\section*{A parabolic barrier as a one-mode check of the linearised flux--side function}

\paragraph{What I want to check.}
For $H=\sum_j p_j^2/2m_j+V(q)$ with $f$ coordinates, and a dividing surface $s(q)=0$, I write $h=\theta(s(q))$, $F=(i/\hbar)[H,h]$ and
\begin{equation}
C_{fs}(t)=\mathrm{Tr}\!\left[F_\beta\,e^{iHt/\hbar}\,h\,e^{-iHt/\hbar}\right],\qquad F_\beta=e^{-\beta H/2}Fe^{-\beta H/2}.
\end{equation}
The long-time limit of $C_{fs}$ is $kQ_r$, rate constant times reactant partition function. My Wigner convention, for one coordinate, is
\begin{equation}
[A]_W(q,p)=\int d\Delta\,e^{-ip\Delta/\hbar}\,\langle q+\tfrac{\Delta}{2}|A|q-\tfrac{\Delta}{2}\rangle .
\end{equation}

\paragraph{Linearising.}
I write the forward and backward paths as $q\pm\Delta/2$. Their action difference is
\begin{equation}
S_+-S_-=\int_0^t\! ds\left[m\dot q\dot\Delta-V'(q)\Delta-\tfrac{1}{24}V'''(q)\Delta^3-\dots\right].
\end{equation}
I keep the terms linear in $\Delta$ and integrate by parts. Since $h$ is diagonal in position, $\Delta(t)=0$, and the boundary term leaves $-p_0\Delta_0$, which builds $[F_\beta]_W$. The integrals over the interior $\Delta$ enforce $m\ddot q=-V'(q)$.

For the prefactor I cut $t$ into $N$ slices of length $\epsilon$. The two propagators bring $(m/2\pi\hbar\epsilon)^N$, and the $N-1$ delta functions bring $2\pi\hbar\epsilon/m$ each. What remains is $m\,dq_0dq_1/(2\pi\hbar\epsilon)=dq_0dp_0/(2\pi\hbar)$. Doing this for each coordinate gives
\begin{equation}
C_{fs}^{\rm lin}(t)=\frac{1}{(2\pi\hbar)^f}\int dq\,dp\,[F_\beta]_W(q,p)\,h(s(q_t)).
\end{equation}
For quadratic $V$ the dropped terms vanish, so this must equal the full trace. I now test that on one mode.

\paragraph{The model.}
I take a hydrogen atom crossing a barrier between two interstitial sites of a model gate oxide. One coordinate is kept, the potential is quadratic for all $q$, and energies are measured from the barrier top:
\begin{equation}
H=\frac{p^2}{2m}-\frac12 m\omega^2q^2,\qquad s(q)=q,\qquad u=\frac{\beta\hbar\omega}{2}<\frac{\pi}{2}.
\end{equation}
The locally harmonic Wigner function at the saddle is then the Wigner function of the whole model. In units $\ell=\sqrt{\hbar/m\omega}$ for length and $\hbar/\ell$ for momentum, with $X=q/\ell$ and $P=p\ell/\hbar$, the kernel of $e^{-\beta H/2}$ is
\begin{equation}
K_u(x,y)=\frac{1}{\sqrt{2\pi\sin u}}\exp\!\left[-\frac{(x^2+y^2)\cos u-2xy}{2\sin u}\right].
\end{equation}

\paragraph{Linearised side.}
With $\partial_yK_u(x,y)|_{y=0}=xK_u(x,0)/\sin u$, the flux kernel is
\begin{equation}
F_\beta(x,x')=\frac{i\omega\,(x-x')}{4\pi\sin^2u}\,e^{-(x^2+x'^2)\cot u/2},
\end{equation}
and its Wigner transform is
\begin{equation}
[F_\beta]_W=\frac{\omega\,P}{\sqrt{\pi}\,(\cot u)^{3/2}\sin^2u}\;e^{-X^2\cot u-P^2/\cot u}.
\end{equation}
The condition $u<\pi/2$ keeps $\cot u$ positive, so that both Gaussians decay.

The trajectory is $X_t=X\cosh\omega t+P\sinh\omega t$. For $t>0$ I integrate by parts in $P$, which turns the step into a delta function and leaves a single Gaussian integral:
\begin{equation}
C_{fs}^{\rm lin}(t)=\frac{\omega}{4\pi\sin u}\,\frac{\sinh\omega t}{\sqrt{\sin^2u+\sinh^2\omega t}} .
\end{equation}

\paragraph{Full quantum side.}
Here I use no Wigner function and no trajectory. Real time enters by continuing $u$ to $v=u+i\omega t$ in the kernel, and the trace becomes
\begin{equation}
C_{fs}(t)=-\omega\int_0^\infty\!dx\;\mathrm{Im}\!\left[K_v^*(x,0)\,\partial_yK_v(x,y)\big|_{y=0}\right].
\end{equation}
I need three quantities:
\begin{align}
|\sin v|^2&=\sin^2u+\sinh^2\omega t,\\
\mathrm{Im}\frac{1}{\sin v}&=-\frac{\cos u\,\sinh\omega t}{|\sin v|^2},\\
\mathrm{Re}\cot v&=\frac{\sin u\cos u}{|\sin v|^2}.
\end{align}
The integral is therefore
\begin{equation}
C_{fs}(t)=\frac{\omega\cos u\,\sinh\omega t}{2\pi|\sin v|^3}\int_0^\infty\! x\,e^{-x^2\,\mathrm{Re}\cot v}\,dx=\frac{\omega\,\sinh\omega t}{4\pi\sin u\,|\sin v|},
\end{equation}
which is the linearised result at every $t>0$. At $t=0$ both vanish.

The long-time limit can be checked a third way. The parabolic barrier transmits with probability $[1+e^{-2\pi E/\hbar\omega}]^{-1}$, and
\begin{equation}
\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}\frac{e^{-\beta E}\,dE}{1+e^{-2\pi E/\hbar\omega}}=\frac{\omega}{4\pi\sin u}=\frac{1}{2\pi\hbar\beta}\,\frac{u}{\sin u}.
\end{equation}

\paragraph{Numbers.}
I set $T=$ 400~K, $m=$ 1.008~amu and an assumed barrier quantum $\hbar\omega=$ 80~meV. Then $u=$ 1.16, below $\pi/2$. The Gaussian factor of $[F_\beta]_W$ in $q$ has standard deviation $\ell\sqrt{\tan u/2}=$ 0.244~\AA. I evaluate the phase-space integral and the quantum trace by separate quadratures:

\begin{center}
\begin{tabular}{ccc}
$t$ (fs) & linearised (ps$^{-1}$) & full trace (ps$^{-1}$)\\
\hline
2 & 2.728 & 2.728\\
5 & 6.073 & 6.073\\
10 & 9.059 & 9.059
\end{tabular}
\end{center}

The plateau is 10.55~ps$^{-1}$. The classical flux distribution $(p/m)\,\delta(q)\,e^{-\beta p^2/2m}$, run on the same trajectories, gives $1/(2\pi\hbar\beta)=$ 8.335~ps$^{-1}$. The ratio is $u/\sin u=$ 1.27. Since the trajectories are the same, this tunnelling factor comes entirely from $[F_\beta]_W$.

The linearised function rises smoothly from zero, passes through the full-trace values, crosses the classical value and levels off at the quantum plateau. The curve is the closed form of $C_{fs}^{\rm lin}(t)$ at $T=$ 400~K and $\hbar\omega=$ 80~meV, the points are the quadratures of the full trace from the table, and the horizontal lines mark the plateau and the classical value $1/(2\pi\hbar\beta)$.

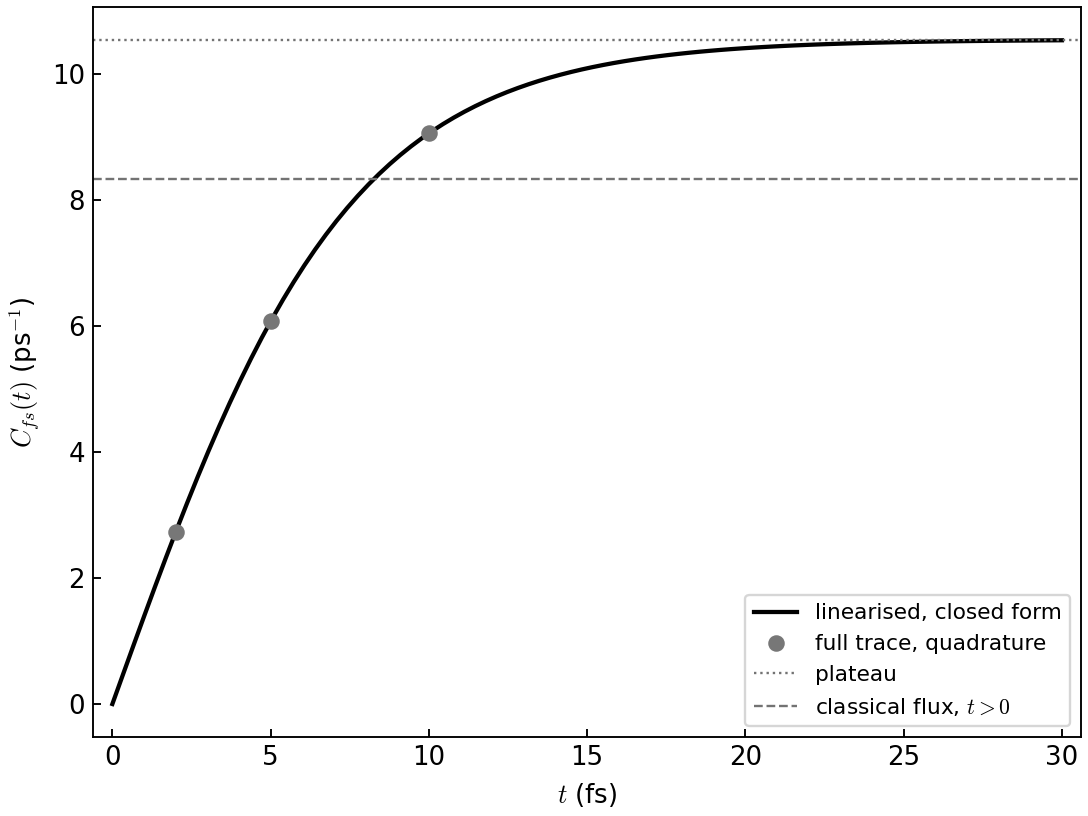

\paragraph{Classical limit.}
For $\hbar\to0$ at fixed $\beta$, $\omega$ and $t>0$, $u\to0$ and $2\pi\hbar\beta\,C_{fs}(t)\to1$, the classical value. For a general smooth $V$, the leading flux distribution is the classical one and the correction to the dynamics below carries $\hbar^2$, so the linearised formula again has the classical limit.

\paragraph{Short times and the first error.}
At $t=0$ the formula is the trace rule $\mathrm{Tr}[AB]=(2\pi\hbar)^{-f}\int dq\,dp\,[A]_W[B]_W$, with $[h]_W=h$, so it holds for any $V$. To see how the error grows I return to one coordinate and a smooth $V$. Under the Wigner transform $\Delta$ acts as $i\hbar\,\partial_p$, so the symbol $A(q,p,t)$ of the evolving $h$ obeys
\begin{equation}
\partial_tA=\frac{p}{m}\,\partial_qA-V'\partial_pA+\frac{\hbar^2}{24}V'''\partial_p^3A-\dots
\end{equation}
The linearised formula keeps the first two terms. Starting from $h(q)$, the third time derivative of $A$ is the first to contain $p^3$, namely $p^3h'''/m^3$. The Moyal term therefore first changes the fourth derivative, by $\hbar^2V'''h'''/4m^3$.

This is even in $p$. The kernel of $F_\beta$ is antisymmetric, so $[F_\beta]_W$ is odd in $p$ and the $t^4$ contribution integrates to zero. The change in the fifth derivative survives. Provided the short-time expansion exists, with derivatives of the step moved onto $[F_\beta]_W$ by parts,
\begin{equation}
C_{fs}-C_{fs}^{\rm lin}=\frac{\hbar^2t^5}{96\,m^4}\int\frac{dq\,dp}{2\pi\hbar}\,[F_\beta]_W\,p\left(V'''h''''+\frac{V''''h'''}{5}\right)+O(t^6).
\end{equation}
The $\hbar^4$ term of the generator needs five $p$-derivatives and first enters at $t^6$. For the parabolic barrier $V'''=V''''=0$ and the right-hand side vanishes, in agreement with the two closed forms above.